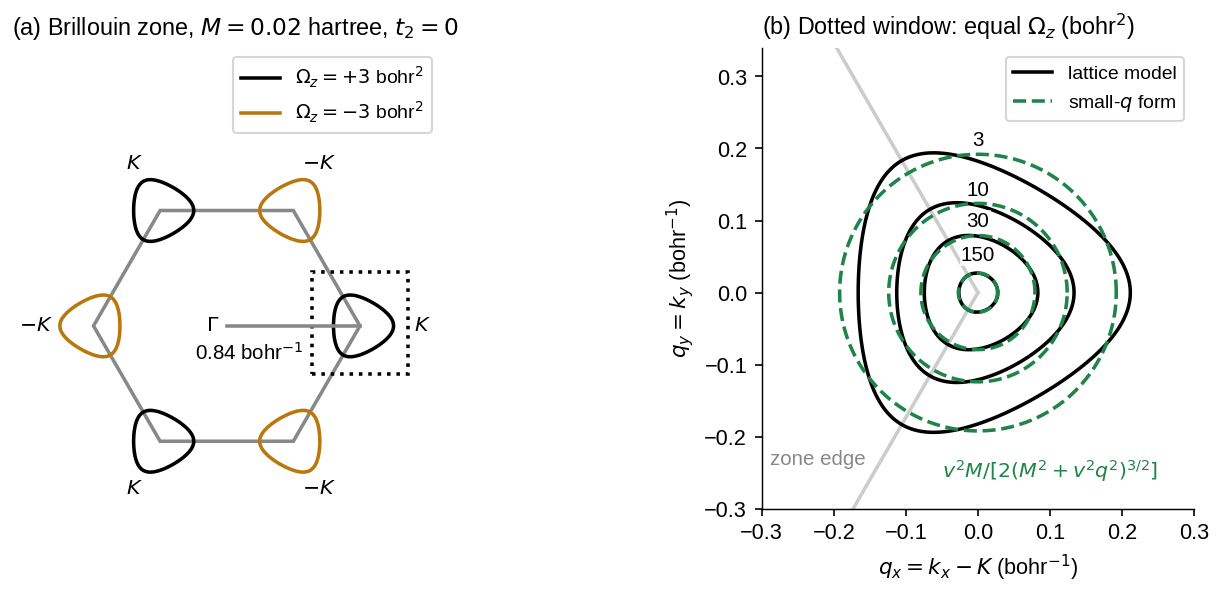

The solid curves show the lower-band Berry curvature $\Omega_z$ of a honeycomb tight-binding model with site energies $\pm M$, nearest-neighbour hopping 0.1 hartree and lattice constant 5 bohr. The dashed circles come from the formula in panel (b), with $v=0.433$ atomic units and $q$ measured from $K$.

You want to replace the lattice curvature by this formula throughout a disc centred on $K$. The error must stay below 25% of the local lattice value in every direction. Which is the largest dashed circle that can bound the disc?

**A.** The circle labelled 150  
**B.** The circle labelled 30  
**C.** The circle labelled 10  
**D.** The circle labelled 3

**Answer: B.** The formula is good enough up to $q\approx0.105$ bohr$^{-1}$, an eighth of the distance $\Gamma K$. Circle 30, of radius 0.08 bohr$^{-1}$, is the largest of the four within that range.

The strictest test lies on the negative $q_x$ axis, towards $\Gamma$, where the solid curves are flattened inwards. Their spacing between levels 30 and 3 gives roughly $\Omega_z\propto q^{-3}$, so a small mismatch in radius is about tripled in the curvature. At level 30, cubing the ratio of the radii gives an error of about 20%. The fall-off is gentler nearer $K$, and the model itself gives 16%.

The flattening is trigonal warping. Towards $\Gamma$ the intersite coupling grows faster than $vq$, which widens the gap and lowers the curvature.

**Why the others fail**

- **A** meets the tolerance, but it is not the largest circle that does. Its dashed and solid curves nearly coincide, so it suits a much stricter limit.
- **C** has a radius mismatch of only about 10%, but the curvature pays the cube: $(0.124/0.113)^3\approx1.3$, an error of about 30%.
- **D** would pass if you tested only along $q_x=0$. On the left, the solid 3 curve crosses the axis at $q\approx0.166$ bohr$^{-1}$, inside this disc. The formula gives 4.5 bohr$^2$ there, already 50% too much, and the error reaches 63% at the circle.